Dissolved silica and the resistivity meter: the assumption Ka·C ≪ Kw

A weak acid with dissociation constant Ka, dissolved in otherwise pure water at total concentration C, raises the conductivity by

Δκ₁ = (Ka·C/√Kw)·[λ_A + (λ_H − λ_OH)/2]   (1)

provided that Ka ≪ √Kw and Ka·C ≪ Kw. Here Kw is the ion product of water, and λ_H, λ_OH and λ_A are the molar conductivities of H⁺, OH⁻ and the acid's anion. A trace of strong acid with the same λ_A gives the same expression without the factor Ka/√Kw. That small factor is what makes such a weak acid nearly invisible to a resistivity meter.

We follow the second condition, Ka·C ≪ Kw, through the derivation, find the first correction that appears when it is dropped, and evaluate that correction for 10 ppb of dissolved silica leaving an ion-exchange bed during resin exhaustion.

The model

The water holds one acid, HA, and no other solute. The acid gives up at most one proton, HA ⇌ H⁺ + A⁻, and forms no polymers or particles. For silica, HA stands for Si(OH)₄. For boric acid, HA stands for B(OH)₃ and A⁻ for B(OH)₄⁻, with the water molecule consumed in the reaction absorbed into Ka.

The solution is at equilibrium at one fixed temperature. It is ideal, so concentrations take the place of activities: Ka has the unit mol/L and Kw the unit (mol/L)². Each ion carries current independently of the others, with a constant molar conductivity, and λ_H > λ_OH.

Mass action and conservation of the acid give

[H⁺][OH⁻] = Kw,   [H⁺][A⁻] = Ka·[HA],   C = [HA] + [A⁻].   (2)

The water is electrically neutral:

[H⁺] = [OH⁻] + [A⁻].   (3)

The conductivity is the sum over the ions,

κ = λ_H·[H⁺] + λ_OH·[OH⁻] + λ_A·[A⁻],   (4)

and the meter displays the resistivity ρ = 1/κ. With λ in S·cm²/mol, the concentrations in Eq. (4) are entered in mol/cm³ to give κ in S/cm.

Write w = √Kw for the concentration of each of the two ions in pure water, and define four pure numbers:

x = [A⁻]/w,   y = [H⁺]/w,   ε = Ka/w,   η = Ka·C/Kw.   (5)

The two conditions on Eq. (1) now read ε ≪ 1 and η ≪ 1. Two combinations of the conductivities will recur:

Σ = λ_H + λ_OH,   Λ = λ_A + (λ_H − λ_OH)/2.

Pure water has the conductivity κ₀ = w·Σ. The rise above it is Δκ = κ − κ₀, and Eq. (1) takes the short form Δκ₁ = w·Λ·η.

Two equations that use neither condition

Since [OH⁻]/w = 1/y, the charge balance (3) becomes y − 1/y = x. Its positive solution is

y = √(1 + x²/4) + x/2,   1/y = √(1 + x²/4) − x/2.   (6)

Put these into Eq. (4) and subtract κ₀:

Δκ = w·Λ·x + w·Σ·[√(1 + x²/4) − 1].   (7)

The first term explains the bracket in Eq. (1). To first order in x, each anion added to the water is balanced by half an extra H⁺ and by the loss of half an OH⁻. It therefore contributes its own λ_A, plus λ_H/2, minus λ_OH/2. The second term records the growth of the sum [H⁺] + [OH⁻], which by Eq. (6) equals 2w·√(1 + x²/4).

Equation (7) holds for any acid strength, because the dissociation equilibrium has not been used yet. That equilibrium fixes x. From Eq. (2), [A⁻] = Ka·C/(Ka + [H⁺]), or

x = η/(ε + y).   (8)

The product x·(ε + y) rises steadily from zero without bound as x grows, so Eqs. (6) and (8) have one solution for each η.

Where the assumption enters

An acid makes y greater than 1, so Eq. (8) gives x < η. The assumption η ≪ 1 thus guarantees that the anion is scarce beside the water's own ions. It does not require the acid itself to be scarce beside them. Since η = ε·C/w, the total concentration C may exceed w as long as ε is small enough.

The derivation of Eq. (1) uses the assumption twice.

The first use is in the dissociation equilibrium. Setting y = 1 in Eq. (8) says that the acid dissociates at the pH of pure water, unaffected by the protons it has released. Together with ε ≪ 1 this gives x = η, which means that a fixed fraction ε of the acid is ionised.

The second use is in the conductivity. The square-root term of Eq. (7) begins at order x² and is dropped. This says that the gain in H⁺ equals the loss in OH⁻, so that their sum keeps its pure-water value.

What remains is Δκ = w·Λ·η, which is Eq. (1). For a fully dissociated acid, x = C/w takes the place of Eq. (8), and at C ≪ w the linear term of Eq. (7) gives Δκ = Λ·C. With equal λ_A, the ratio of the weak-acid response to this trace strong-acid response is ε = Ka/√Kw.

The first correction

Keep the condition ε ≪ 1 by leaving ε out of the denominator of Eq. (8), and carry both of the steps above one order further in η.

In the dissociation equilibrium, Eq. (6) gives y = 1 + x/2 to first order. The leading value x = η may be used inside this small term, so

x = η/(1 + η/2 + …) = η − η²/2 + …   (9)

The released protons push the equilibrium back toward HA. This lowers the signal by the fraction η/2.

In the conductivity, √(1 + x²/4) − 1 = x²/8 + …, which is η²/8 at this order. With the product of [H⁺] and [OH⁻] fixed, H⁺ gains more than OH⁻ loses. This adds w·Σ·η²/8 to the conductivity and raises the signal by the fraction Σ·η/(8Λ).

Collecting both contributions in Eq. (7) gives

Δκ = Δκ₁·(1 + β·η + …),   (10)

β = Σ/(8Λ) − 1/2 = (3λ_OH − λ_H − 4λ_A)/(8Λ).   (11)

The relative correction β·η is proportional to the concentration. Its two parts are of the same order in η and have opposite signs, so both have to be kept to obtain its sign. By Eq. (11), the first correction β·η is positive when λ_A < (3λ_OH − λ_H)/4, and negative when λ_A is larger than this value.

The term after the first correction

With ε left out, the equations can also be solved in closed form. Equation (8) becomes x·y = η, and inserting x = y − 1/y gives y² = 1 + η. Hence x = η/√(1 + η). The square root in Eq. (7) equals (y + 1/y)/2, so

Δκ = w·Λ·η/√(1 + η) + w·Σ·[(1 + η/2)/√(1 + η) − 1].   (12)

For η < 1 we may expand with 1/√(1 + η) = 1 − η/2 + 3η²/8 − 5η³/16 + …. The bracket in Eq. (12) becomes η²/8 − η³/8 + …, and

Δκ = Δκ₁·(1 + β·η + γ·η² + …),   γ = 3/8 − Σ/(8Λ).   (13)

This reproduces Eq. (11) by a second route. It also supplies a check on the first correction: the next term stands to it in the ratio γ·η/β.

Size of the correction at 10 ppb SiO₂

We model the outlet of the exhausting bed as water that carries 10 ppb of dissolved SiO₂ and no other solute. One ppb means 1 µg of SiO₂ per litre, and each SiO₂ unit, of mass 60.08 amu, yields one molecule of HA. The following round values are assumed parameters, and all results below belong to the model they define:

Kw = 10⁻¹⁴ (mol/L)²
Ka = 1.5 × 10⁻¹⁰ mol/L
λ_H = 350 S·cm²/mol
λ_OH = 200 S·cm²/mol
λ_A = 30 S·cm²/mol

They give Σ = 550 S·cm²/mol and Λ = 105 S·cm²/mol. The pure water has w = 1.00 × 10⁻⁷ mol/L, a conductivity of 55 nS/cm and a resistivity of 18.182 MΩ·cm.

The silica concentration is C = 1.66 × 10⁻⁷ mol/L, or 1.66 times w. The acid molecules therefore outnumber the H⁺ ions of pure water. The assumption nevertheless holds, because ε = 0.00150 and so η = 0.00250.

Equation (1) predicts Δκ₁ = 26.2 pS/cm, which is 0.0477% of the pure-water conductivity. The resistivity falls by 0.00866 MΩ·cm.

Equation (11) gives β = 0.155. As fractions of Δκ₁, the correction and its parts are:

Reduced dissociation, −η/2: −0.125%
Growth of [H⁺] + [OH⁻], Σ·η/(8Λ): +0.163%
Net first correction, β·η: +0.0386%

In absolute terms, the correction adds 0.0101 pS/cm to the conductivity and lowers the resistivity by a further 3.35 Ω·cm. With γ = −0.280, the next term of Eq. (13) has the opposite sign and amounts to 0.45% of the first correction.

The sign of the correction depends on the assumed anion conductivity: β passes through zero at λ_A = 62.5 S·cm²/mol. Its size can be bounded without knowing λ_A. As λ_A grows from zero, Λ increases and β falls steadily from 0.417 toward −1/2. With the other parameters as assumed, the first correction is therefore smaller in magnitude than η/2 = 0.125% for any positive λ_A.

As the silica level rises

Since η is proportional to C, the correction grows as more silica passes the bed. The table compares β·η with the whole departure from the straight line, Δκ/Δκ₁ − 1, computed from Eq. (12). The resistivity in the last column also comes from Eq. (12).

SiO₂ (ppb) | η | β·η (%) | whole departure (%) | ρ (MΩ·cm)
1 | 2.50 × 10⁻⁴ | 0.00386 | 0.00386 | 18.181
10 | 0.00250 | 0.0386 | 0.0385 | 18.173
100 | 0.0250 | 0.386 | 0.369 | 18.095
1000 | 0.250 | 3.86 | 2.50 | 17.335

In the first three rows, β·η matches the whole departure to better than one part in ten. In the last row it overstates the departure by more than a third, and Eq. (12) is the form to use.

The same correction shifts the silica level at which a resistivity alarm trips. Assume an alarm set 0.1 MΩ·cm below the pure-water reading, which corresponds to Δκ = 304 pS/cm. Equation (1) converts this to an apparent value η₁ = Δκ/(w·Λ). Inverting Eq. (10) to first order gives η = η₁·(1 − β·η₁). The trip level moves from 116.0 ppb to 115.5 ppb, and both values are more than ten times the level of our setting.

Separating the correction from that of the other condition

To see whether the finite ε alters β, restore it in Eq. (8). With y = 1 + x/2, the equation x·(1 + ε + x/2) = η gives

x = η/(1 + ε) − η²/[2(1 + ε)³] + …

Inserting this in Eq. (7) yields

Δκ = [Δκ₁/(1 + ε)]·(1 + β_ε·η + …),   β_ε = Σ/[8Λ(1 + ε)] − 1/[2(1 + ε)²].   (14)

In the model β_ε = 0.1553, against β = 0.1548. The factor 1/(1 + ε) in front accounts for the part of the acid that is already ionised at neutral pH. It changes the slope of the response and is independent of C.

To first order in both small quantities, Δκ/Δκ₁ = 1 − ε + β·η. At 10 ppb this puts the signal 0.111% below Eq. (1). Solving Eqs. (6) to (8) numerically, with no expansion, puts it 0.111% below. The two first-order terms balance when β·η = ε, that is, at C = w/β, or 39 ppb. At the level of our setting, dropping Ka·C ≪ Kw is thus the smaller of the two corrections.

The silica level is varied in the figure, with Kw, Ka and the molar conductivities held at their assumed values, to compare the first correction β·η with the whole departure Δκ/Δκ₁ − 1 from Eq. (12). The horizontal line marks the size of the opposing correction, ε = 0.150%, which is the larger one at our 10 ppb and is overtaken by β·η at 39 ppb. The two curves stay close up to about 100 ppb and then separate, with β·η reaching 3.86% at 1000 ppb against a whole departure of 2.50%.

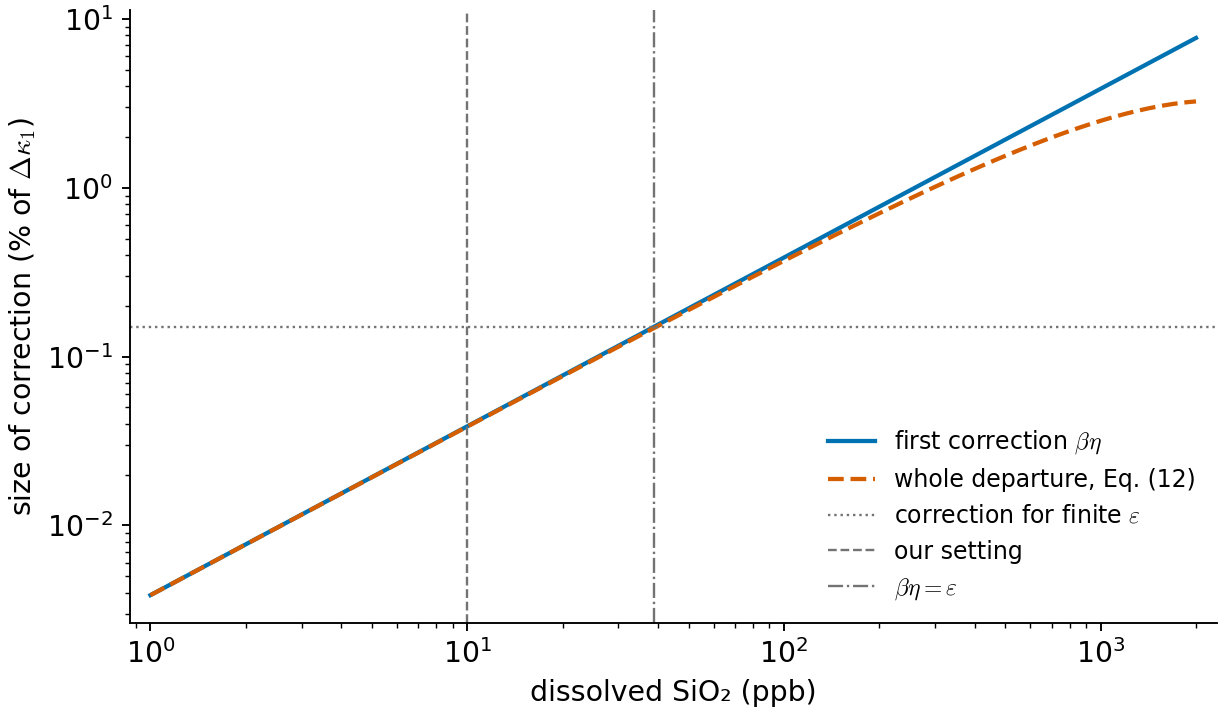

What this means for the suppression factor

For the weak acid, the assumption served to keep x small. A strong acid at the same molar concentration has x = C/w = 1.66, so its response must be taken from the whole of Eq. (7). With the same λ_A, that gives Δκ = 34.0 nS/cm, which is 1.95 times the linear value Λ·C, and a resistivity of 11.2 MΩ·cm.

The factor Ka/√Kw = 0.00150 therefore compares the initial slopes of the two responses. At the concentration of our setting, the model silica still follows its straight line while the strong acid has risen above its own, and the ratio of the two signals is smaller still, 7.69 × 10⁻⁴.